# Margin comments on the non-resonant magnetic X-ray amplitude and the separation of $L$ from $S$

**1. Statement and conventions.** SI units are used, with $e>0$, electron charge $-e$ and electron mass $m$. The incident photon has wave vector $\mathbf k$ and polarisation $\boldsymbol\varepsilon$, the scattered one $\mathbf k'$ and $\boldsymbol\varepsilon'$. Scattering is elastic, so $|\mathbf k|=|\mathbf k'|=k=\omega/c$. The scattering angle is $2\theta$, and $\mathbf Q=\mathbf k-\mathbf k'$ has length $Q=2k\sin\theta$. Hats mark unit vectors, and $r_0=e^2/(4\pi\varepsilon_0mc^2)$. The magnetic amplitude to be derived is

$$f_{\rm mag}=-i\,\frac{\hbar\omega}{mc^2}\,r_0\left[\tfrac12\mathbf L(\mathbf Q)\cdot\mathbf A+\mathbf S(\mathbf Q)\cdot\mathbf B\right],$$

where $\mathbf S(\mathbf Q)=\langle\sum_j\mathbf S_je^{i\mathbf Q\cdot\mathbf r_j}\rangle$ and $\mathbf s_j=\hbar\mathbf S_j$ is the spin of electron $j$. Both $\mathbf L$ and $\mathbf S$ are in units of $\hbar$ and point along angular momenta, hence opposite to the magnetic moments.

**2. On the Hamiltonian.** With the electron $g$ factor set to 2, the couplings to the radiation field $\mathbf A_r$ are, in Coulomb gauge,

$$H'=\sum_j\left[\frac{e}{m}\mathbf A_r\cdot\mathbf p_j+\frac{e}{m}\mathbf s_j\cdot(\nabla\times\mathbf A_r)+\frac{e^2}{2m}\mathbf A_r^2+\frac{e^2}{2m^2c^2}\mathbf s_j\cdot(\mathbf E_r\times\mathbf A_r)\right].$$

The last term comes from the spin-orbit energy $\frac{e}{2m^2c^2}\mathbf s\cdot[\mathbf E\times(\mathbf p+e\mathbf A_r)]$ when both fields belong to the radiation. Two premises truncate the theory:

- The couplings linear in the radiation field that the spin-orbit energy also contains are dropped.
- In second-order perturbation theory, electronic excitation energies are dropped against $\hbar\omega$.

**3. On the normalisation.** For the two photon modes concerned,

$$\mathbf A_r=\mathcal N\left(\boldsymbol\varepsilon\,a\,e^{i\mathbf k\cdot\mathbf r}+\boldsymbol\varepsilon'^*a'^\dagger e^{-i\mathbf k'\cdot\mathbf r}\right),\qquad \mathcal N^2=\frac{\hbar}{2\varepsilon_0\mathcal V\omega}.$$

The Hermitian conjugate parts are omitted because they do not absorb the first photon or create the second. Let the transition matrix element be $M=(e^2\mathcal N^2/m)\,F$. Fermi's golden rule, with photon density of states $\mathcal Vk^2/[(2\pi)^3\hbar c]$ per solid angle and incident flux $c/\mathcal V$, gives

$$\frac{d\sigma}{d\Omega}=\left(\frac{\mathcal Vk}{2\pi\hbar c}\right)^2|M|^2=r_0^2|F|^2 .$$

So $f=r_0F$, with the common sign chosen to make the charge part positive. That part follows from $\mathbf A_r^2$, whose two cross terms cancel the factor $\frac12$:

$$F_{\rm charge}=(\boldsymbol\varepsilon'^*\cdot\boldsymbol\varepsilon)\Big\langle\sum_je^{i\mathbf Q\cdot\mathbf r_j}\Big\rangle .$$

**4. On the spin-orbit contact term.** The electric field is $\mathbf E_r=-\partial_t\mathbf A_r$. Absorption carries $e^{-i\omega t}$ and emission carries $e^{i\omega t}$, so the amplitudes of $\mathbf E_r$ are $i\omega\mathcal N\boldsymbol\varepsilon$ and $-i\omega\mathcal N\boldsymbol\varepsilon'^*$. The two cross terms of $\mathbf E_r\times\mathbf A_r$ add:

$$i\omega\mathcal N^2\,\boldsymbol\varepsilon\times\boldsymbol\varepsilon'^*-i\omega\mathcal N^2\,\boldsymbol\varepsilon'^*\times\boldsymbol\varepsilon=-2i\omega\mathcal N^2\,\boldsymbol\varepsilon'^*\times\boldsymbol\varepsilon .$$

After multiplication by $e^2/(2m^2c^2)$ and division by $e^2\mathcal N^2/m$, the contribution is

$$F_{\rm so}=-i\frac{\hbar\omega}{mc^2}\,\mathbf S(\mathbf Q)\cdot(\boldsymbol\varepsilon'^*\times\boldsymbol\varepsilon).$$

**5. On the commutator in second order.** Leave out the common factor $e\mathcal N/m$ and define the absorption and emission vertices

$$O=\sum_j\left[\boldsymbol\varepsilon\cdot\mathbf p_j+i\mathbf s_j\cdot(\mathbf k\times\boldsymbol\varepsilon)\right]e^{i\mathbf k\cdot\mathbf r_j},$$

$$O'=\sum_j\left[\boldsymbol\varepsilon'^*\cdot\mathbf p_j-i\mathbf s_j\cdot(\mathbf k'\times\boldsymbol\varepsilon'^*)\right]e^{-i\mathbf k'\cdot\mathbf r_j}.$$

If absorption comes first, the energy denominator is $E_0-E_n+\hbar\omega$. If emission comes first, two photons are present in the intermediate state and the denominator is $E_0-E_n-\hbar\omega$. With $E_n-E_0$ dropped, these become $\pm\hbar\omega$, and completeness of the states $n$ gives

$$F_2=\frac{1}{m\hbar\omega}\langle[O',O]\rangle .$$

Operators of different electrons commute, so one electron at a time suffices.

**6. On the momentum-momentum part.** Transversality makes $\boldsymbol\varepsilon\cdot\mathbf p$ commute with $e^{i\mathbf k\cdot\mathbf r}$, and $\boldsymbol\varepsilon'^*\cdot\mathbf p$ with $e^{-i\mathbf k'\cdot\mathbf r}$. The crossed rearrangements leave shifts:

$$(\boldsymbol\varepsilon'^*\cdot\mathbf p)\,e^{i\mathbf k\cdot\mathbf r}=e^{i\mathbf k\cdot\mathbf r}(\boldsymbol\varepsilon'^*\cdot\mathbf p+\hbar\,\mathbf k\cdot\boldsymbol\varepsilon'^*),$$

$$(\boldsymbol\varepsilon\cdot\mathbf p)\,e^{-i\mathbf k'\cdot\mathbf r}=e^{-i\mathbf k'\cdot\mathbf r}(\boldsymbol\varepsilon\cdot\mathbf p-\hbar\,\mathbf k'\cdot\boldsymbol\varepsilon).$$

The terms quadratic in $\mathbf p$ cancel in the commutator, which leaves

$$\hbar e^{i\mathbf Q\cdot\mathbf r}\left[(\mathbf k\cdot\boldsymbol\varepsilon'^*)\,\boldsymbol\varepsilon+(\mathbf k'\cdot\boldsymbol\varepsilon)\,\boldsymbol\varepsilon'^*\right]\cdot\mathbf p .$$

Transversality also gives $\mathbf k\cdot\boldsymbol\varepsilon'^*=\mathbf Q\cdot\boldsymbol\varepsilon'^*$ and $\mathbf k'\cdot\boldsymbol\varepsilon=-\mathbf Q\cdot\boldsymbol\varepsilon$. The bracket is then $\mathbf Q\times(\boldsymbol\varepsilon\times\boldsymbol\varepsilon'^*)$, and a cyclic exchange in the triple product yields

$$F_{\rm orb}=\frac{1}{m\omega}(\boldsymbol\varepsilon'^*\times\boldsymbol\varepsilon)\cdot\big[\mathbf Q\times\mathbf P(\mathbf Q)\big],\qquad \mathbf P(\mathbf Q)=\Big\langle\sum_j\mathbf p_je^{i\mathbf Q\cdot\mathbf r_j}\Big\rangle .$$

The order of $\mathbf p$ and the exponential is immaterial here, because their commutator is parallel to $\mathbf Q$ and drops out of the cross product.

**7. On the meaning of $\mathbf L(\mathbf Q)$.** The component of $\mathbf L(\mathbf Q)$ normal to $\mathbf Q$ is defined by

$$\mathbf L_\perp(\mathbf Q)=-\frac{2i}{\hbar Q^2}\,\mathbf Q\times\mathbf P(\mathbf Q).$$

This is the orbital magnetisation in units of $-\mu_B$. The orbital current $\mathbf j=\nabla\times\mathbf M_L$ has the transform $-i\mathbf Q\times\mathbf M_L(\mathbf Q)$, and its transverse part is that of $-(e/m)\mathbf P(\mathbf Q)$. Setting $\mathbf M_L=-(e\hbar/2m)\mathbf L$ reproduces the definition.

The limit of small $Q$ fixes the normalisation. In a stationary bound state of $\sum_j p_j^2/2m+V$, with $V$ a function of positions, $\langle\sum_j\mathbf p_j\rangle$ vanishes as the time derivative of $m\langle\sum_j\mathbf r_j\rangle$. The symmetric part of $\langle\sum_j r_{ja}p_{jb}\rangle$ vanishes up to a multiple of $\delta_{ab}$, since it is a time derivative of $\langle\sum_j r_{ja}r_{jb}\rangle$. The multiple of $\delta_{ab}$ gives a vector along $\mathbf Q$ and drops out. The antisymmetric part gives $\mathbf P\to-\frac i2\mathbf Q\times\langle\sum_j\mathbf r_j\times\mathbf p_j\rangle$, so $\mathbf L_\perp(\mathbf Q)$ tends to the transverse part of the total orbital angular momentum divided by $\hbar$.

A test state confirms the sign: $\psi\propto(x+iy)e^{-r^2/2b^2}$ has angular momentum $+\hbar$ along $z$. For $\mathbf Q$ along $x$, its $P_y$ is $\frac{i\hbar Q}{2}e^{-Q^2b^2/4}$, and the definition returns $L_z(Q)=e^{-Q^2b^2/4}$, which tends to $+1$.

**8. On the vector $\mathbf A$.** Inserting $\mathbf Q\times\mathbf P=\frac{i\hbar Q^2}{2}\mathbf L_\perp$ in comment 6 gives

$$F_{\rm orb}=\frac{i\hbar Q^2}{2m\omega}(\boldsymbol\varepsilon'^*\times\boldsymbol\varepsilon)\cdot\mathbf L_\perp .$$

With $Q^2=4k^2\sin^2\theta$ and $k=\omega/c$ this is $-i(\hbar\omega/mc^2)\,\frac12\mathbf L\cdot\mathbf A$, where

$$\mathbf A=-4\sin^2\theta\left[\boldsymbol\varepsilon'^*\times\boldsymbol\varepsilon-\hat{\mathbf Q}\,\big(\hat{\mathbf Q}\cdot(\boldsymbol\varepsilon'^*\times\boldsymbol\varepsilon)\big)\right].$$

The projection sits in $\mathbf A$, so the undefined component of $\mathbf L$ along $\mathbf Q$ does not enter.

**9. On the vector $\mathbf B$.** The momentum-spin commutators use the same shifts as comment 6 and sum to

$$i\hbar e^{i\mathbf Q\cdot\mathbf r}\,\mathbf s\cdot\left[(\mathbf k\times\boldsymbol\varepsilon)(\mathbf k\cdot\boldsymbol\varepsilon'^*)-(\mathbf k'\times\boldsymbol\varepsilon'^*)(\mathbf k'\cdot\boldsymbol\varepsilon)\right].$$

The spin-spin commutator follows from $[\mathbf s\cdot\mathbf u,\mathbf s\cdot\mathbf v]=i\hbar\,\mathbf s\cdot(\mathbf u\times\mathbf v)$ and is

$$i\hbar e^{i\mathbf Q\cdot\mathbf r}\,\mathbf s\cdot\left[(\mathbf k'\times\boldsymbol\varepsilon'^*)\times(\mathbf k\times\boldsymbol\varepsilon)\right].$$

Each contains two factors of $k$. Division by $m\hbar\omega$ therefore produces the prefactor $i\hbar k^2/(m\omega)=i\hbar\omega/(mc^2)$. Together with the contact term of comment 4,

$$\mathbf B=\boldsymbol\varepsilon'^*\times\boldsymbol\varepsilon+(\hat{\mathbf k}'\times\boldsymbol\varepsilon'^*)(\hat{\mathbf k}'\cdot\boldsymbol\varepsilon)-(\hat{\mathbf k}\times\boldsymbol\varepsilon)(\hat{\mathbf k}\cdot\boldsymbol\varepsilon'^*)-(\hat{\mathbf k}'\times\boldsymbol\varepsilon'^*)\times(\hat{\mathbf k}\times\boldsymbol\varepsilon).$$

This completes the amplitude of comment 1. Orbit and spin are multiplied by different vectors, and this difference is what polarisation analysis exploits.

**10. On the axes.** Take the right-handed set

$$\mathbf u_1=\frac{\hat{\mathbf k}+\hat{\mathbf k}'}{2\cos\theta},\qquad \mathbf u_2=\frac{\hat{\mathbf k}\times\hat{\mathbf k}'}{\sin2\theta},\qquad \mathbf u_3=\frac{\hat{\mathbf k}-\hat{\mathbf k}'}{2\sin\theta}=\hat{\mathbf Q}.$$

Here $\mathbf u_2$ is normal to the scattering plane. The beam directions are $\hat{\mathbf k}=\cos\theta\,\mathbf u_1+\sin\theta\,\mathbf u_3$ and $\hat{\mathbf k}'=\cos\theta\,\mathbf u_1-\sin\theta\,\mathbf u_3$. Linear polarisations are $\boldsymbol\sigma=\boldsymbol\sigma'=\mathbf u_2$, $\boldsymbol\pi=\hat{\mathbf k}\times\boldsymbol\sigma$ and $\boldsymbol\pi'=\hat{\mathbf k}'\times\boldsymbol\sigma$, hence

$$\boldsymbol\pi=-\sin\theta\,\mathbf u_1+\cos\theta\,\mathbf u_3,\qquad \boldsymbol\pi'=\sin\theta\,\mathbf u_1+\cos\theta\,\mathbf u_3 .$$

It follows that $\hat{\mathbf k}\times\boldsymbol\pi=\hat{\mathbf k}'\times\boldsymbol\pi'=-\mathbf u_2$ and $\boldsymbol\pi'\times\boldsymbol\pi=-\sin2\theta\,\mathbf u_2$.

**11. On the $\sigma\sigma$ element.** The product $\boldsymbol\varepsilon'\times\boldsymbol\varepsilon$ vanishes, so $\mathbf A=0$. Both scalar products in $\mathbf B$ vanish because $\mathbf u_2$ is normal to both beams. The last term remains:

$$\mathbf B=-\boldsymbol\pi'\times\boldsymbol\pi=\sin2\theta\,\mathbf u_2 .$$

The bracket of the amplitude is $S_2\sin2\theta$, with no orbital part.

**12. On the $\pi\pi$ element.** Here $\boldsymbol\varepsilon'\times\boldsymbol\varepsilon=-\sin2\theta\,\mathbf u_2$ is normal to $\mathbf Q$, so $\mathbf A=4\sin^2\theta\sin2\theta\,\mathbf u_2$. The scalar products are $\hat{\mathbf k}'\cdot\boldsymbol\pi=-\sin2\theta$ and $\hat{\mathbf k}\cdot\boldsymbol\pi'=\sin2\theta$. The four terms of $\mathbf B$, in order, are

$$(-1+1+1+0)\sin2\theta\,\mathbf u_2=\sin2\theta\,\mathbf u_2 .$$

The bracket is $\sin2\theta\,[S_2+2L_2\sin^2\theta]$.

**13. On the elements that rotate the polarisation.** For $\sigma\to\pi'$, $\boldsymbol\pi'\times\mathbf u_2=\sin\theta\,\mathbf u_3-\cos\theta\,\mathbf u_1$, so $\mathbf A=4\sin^2\theta\cos\theta\,\mathbf u_1$. The terms of $\mathbf B$ are

$$(\sin\theta\,\mathbf u_3-\cos\theta\,\mathbf u_1)-\sin2\theta\,\boldsymbol\pi+(\sin\theta\,\mathbf u_3+\cos\theta\,\mathbf u_1)=2\sin^2\theta\,(\cos\theta\,\mathbf u_1+\sin\theta\,\mathbf u_3).$$

For $\pi\to\sigma'$, $\mathbf u_2\times\boldsymbol\pi=\sin\theta\,\mathbf u_3+\cos\theta\,\mathbf u_1$, so $\mathbf A=-4\sin^2\theta\cos\theta\,\mathbf u_1$, and

$$\mathbf B=(\sin\theta\,\mathbf u_3+\cos\theta\,\mathbf u_1)-\sin2\theta\,\boldsymbol\pi'+(\sin\theta\,\mathbf u_3-\cos\theta\,\mathbf u_1)=2\sin^2\theta\,(-\cos\theta\,\mathbf u_1+\sin\theta\,\mathbf u_3).$$

With rows for the scattered and columns for the incident polarisation, in the order $\sigma,\pi$, the bracket is the matrix

$$\begin{pmatrix}S_2\sin2\theta&-2\sin^2\theta\,[\cos\theta(L_1+S_1)-\sin\theta\,S_3]\\ 2\sin^2\theta\,[\cos\theta(L_1+S_1)+\sin\theta\,S_3]&\sin2\theta\,[S_2+2L_2\sin^2\theta]\end{pmatrix}.$$

**14. On extracting $L/S$.** Take a reflection with zero charge amplitude, $S_2\neq0$ and a real ratio $\rho=L_2(\mathbf Q)/S_2(\mathbf Q)$. Let both diagonal intensities be corrected to equal incident flux, scattering volume, absorption and analyser efficiency. Then

$$R=\frac{I_{\pi\pi}}{I_{\sigma\sigma}}=(1+2\rho\sin^2\theta)^2,\qquad \rho=\frac{\pm\sqrt R-1}{2\sin^2\theta}.$$

The upper sign holds whenever $\rho>-\frac12$, because $\sin^2\theta\le1$ then keeps the bracket positive. Without this information, two photon energies at the same $\mathbf Q$ decide. The lower sign returns $-\rho-1/\sin^2\theta$ if the upper one is right, and this value changes with $\theta$, whereas $\rho$ does not.

The result is a ratio of Fourier components at $\mathbf Q$. For one ion, or equivalent ions whose phase factors cancel in the ratio, it becomes the ratio of angular momenta along $\mathbf u_2$ in the limit of small $Q$ described in comment 7.

A small error $\delta R$ propagates as

$$\delta\rho=\frac{\delta R}{4\sin^2\theta\,(1+2\rho\sin^2\theta)} .$$

**15. On high photon energy at fixed $\mathbf Q$.** Since $2k\sin\theta=Q$, the prefactor obeys $(\hbar\omega/mc^2)\sin2\theta=(\hbar Q/mc)\cos\theta$ and $(\hbar\omega/mc^2)\,2\sin^2\theta=(\hbar Q/mc)\sin\theta$. Raising $\omega$ at fixed $\mathbf Q$ sends $\theta$ to zero. Within the truncated amplitude, the rotating elements then vanish as $\sin\theta$ and the orbital part of $\pi\pi$ as $\sin^2\theta$, while both diagonal elements tend to

$$f\to-i\,r_0\,\frac{\hbar Q}{mc}\,S_2(\mathbf Q)=-i\,r_0\,\frac{\lambda_C}{d}\,S_2(\mathbf Q),\qquad \lambda_C=\frac{h}{mc},\quad Q=\frac{2\pi}{d}.$$

The spin component normal to the plane is what survives, and the information on $L$ disappears with the same limit.

**16. Illustration: a model of MnF$_2$ at 80 keV.** The model crystal has two Mn ions per cell, at the corner and the body centre, with opposite angular momenta. This arrangement and all parameters below except the photon energy are assumed. At a reflection with odd $h+k+l$, the phase factor $-1$ of the central ion cancels its opposite sign, so the two magnetic contributions add. The charge amplitude is assumed to vanish there, and the spacing is $d=$ 1.6 Å. Each ion contributes $S_1=S_2=S_3=$ 1.0, form factor included, and $L_i=\rho S_i$ with $\rho=$ 0.1. The cell therefore has $S_i=$ 2.00 and $L_i=$ 0.200.

The wavelength is 0.155 Å, so $\theta=$ 2.78° and $\sin^2\theta=$ 0.00235. With $\hbar\omega/mc^2=$ 0.157, the matrix of comment 13 gives these magnitudes per cell:

| Channel | $\lvert f\rvert/r_0$ | Relative to $\sigma\sigma$ |
|---|---|---|
| $\sigma\to\sigma'$ | 0.0303 | 1 |
| $\pi\to\pi'$ | 0.0303 | 1.00047 |
| $\sigma\to\pi'$ | 0.00168 | 0.0556 |
| $\pi\to\sigma'$ | 0.00154 | 0.0509 |

Although the spin has equal components along all three axes, each rotating amplitude is less than a tenth of the $\sigma\sigma$ amplitude. The orbital part changes the $\pi\pi$ amplitude by less than a thousandth.

The intensity ratio is $R=$ 1.00094. An assumed error $\delta R=$ 0.01 gives $\delta\rho=$ 1.07, larger than $\rho$ itself. At this photon energy and reflection, the model measurement leaves $L_2/S_2$ unresolved.

The error $\delta\rho$ rises steeply with photon energy and overtakes $\rho$ itself near 25 keV, well below the energy of the illustration. The plot shows $\delta\rho$ for the same reflection, with $d=$ 1.6 Å, $\rho=$ 0.1 and $\delta R=$ 0.01 held fixed.

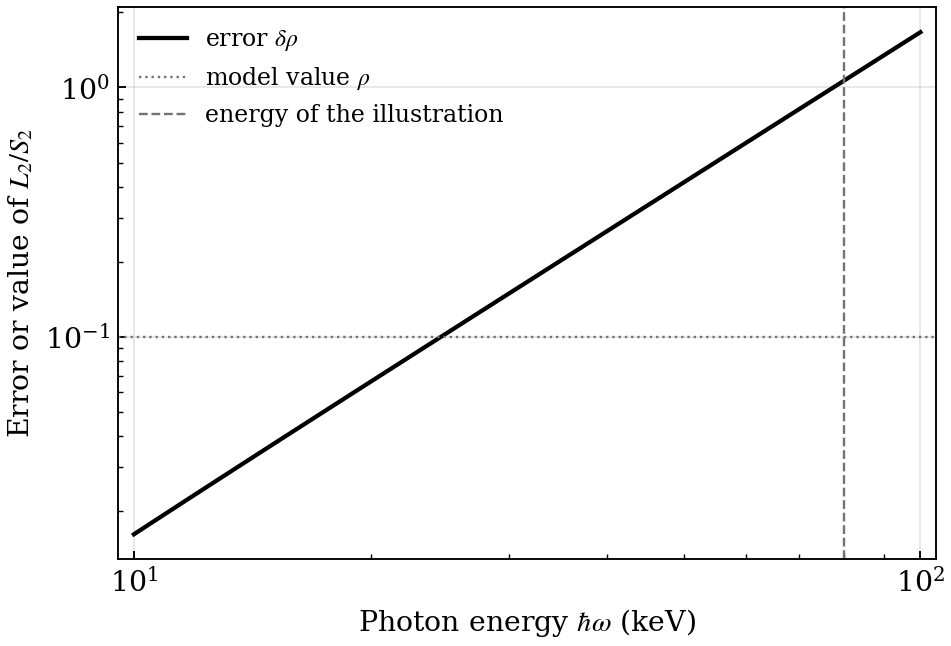

